# Where a tunnel barrier ends

An electron at the Fermi level can tunnel from a metal into heavily doped silicon. Its barrier is the stretch where the conduction-band edge lies above the Fermi level. Three band edges, calculated for zero temperature with the donor charge spread smoothly, build up the barrier's shape.

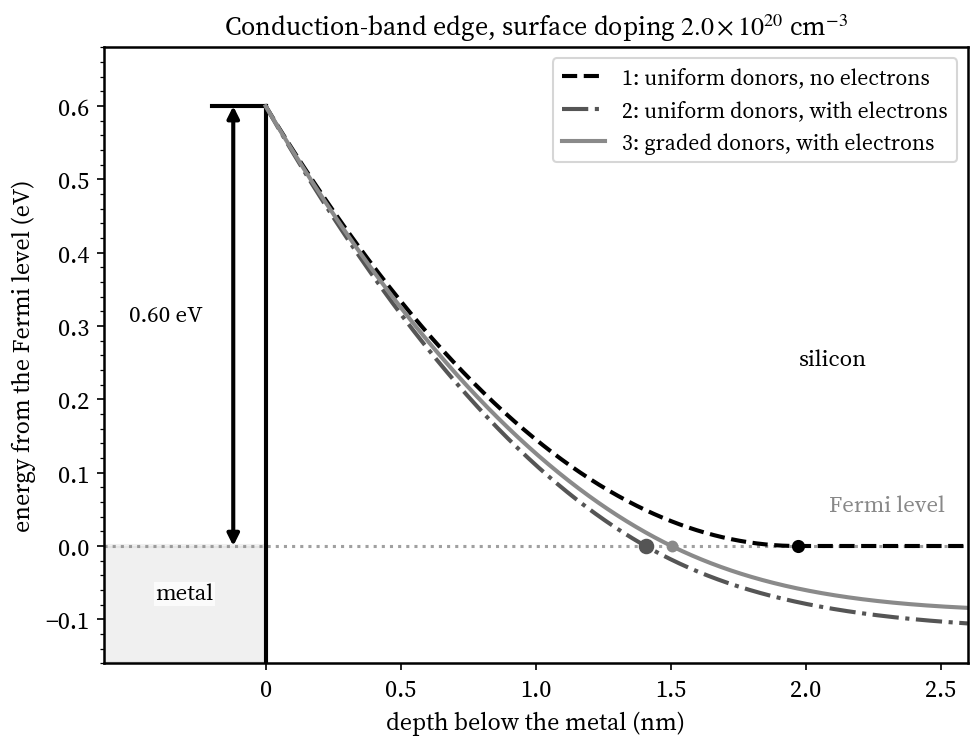

**Donors.** Their fixed positive charge curves the dashed edge into a parabola. This model omits electrons up to the black dot, then assumes neutral silicon with its edge at the Fermi level. The smooth join leaves a long, low foot.

**Electrons.** But the electrons that neutralise the donors need filled states below the Fermi level. The dash-dotted band edge therefore crosses that level at a slope, cutting off the foot. Compare the black and dark grey dots: more than a quarter of the width is gone. Yet the exponent $S$ in the transmission $T \approx e^{-S}$ falls only from 3.41 to 2.88, about 15%. The wave's decay rate varies as $\sqrt{E}$, where $E$ is the edge's height above the Fermi level, so a nanometre of foot costs less than a nanometre near the metal.

**Grading.** Now let the donor density decrease with depth. With less positive charge, the solid curve falls less steeply. Its dot shows how much of the lost width returns; $S$ rises to 3.04.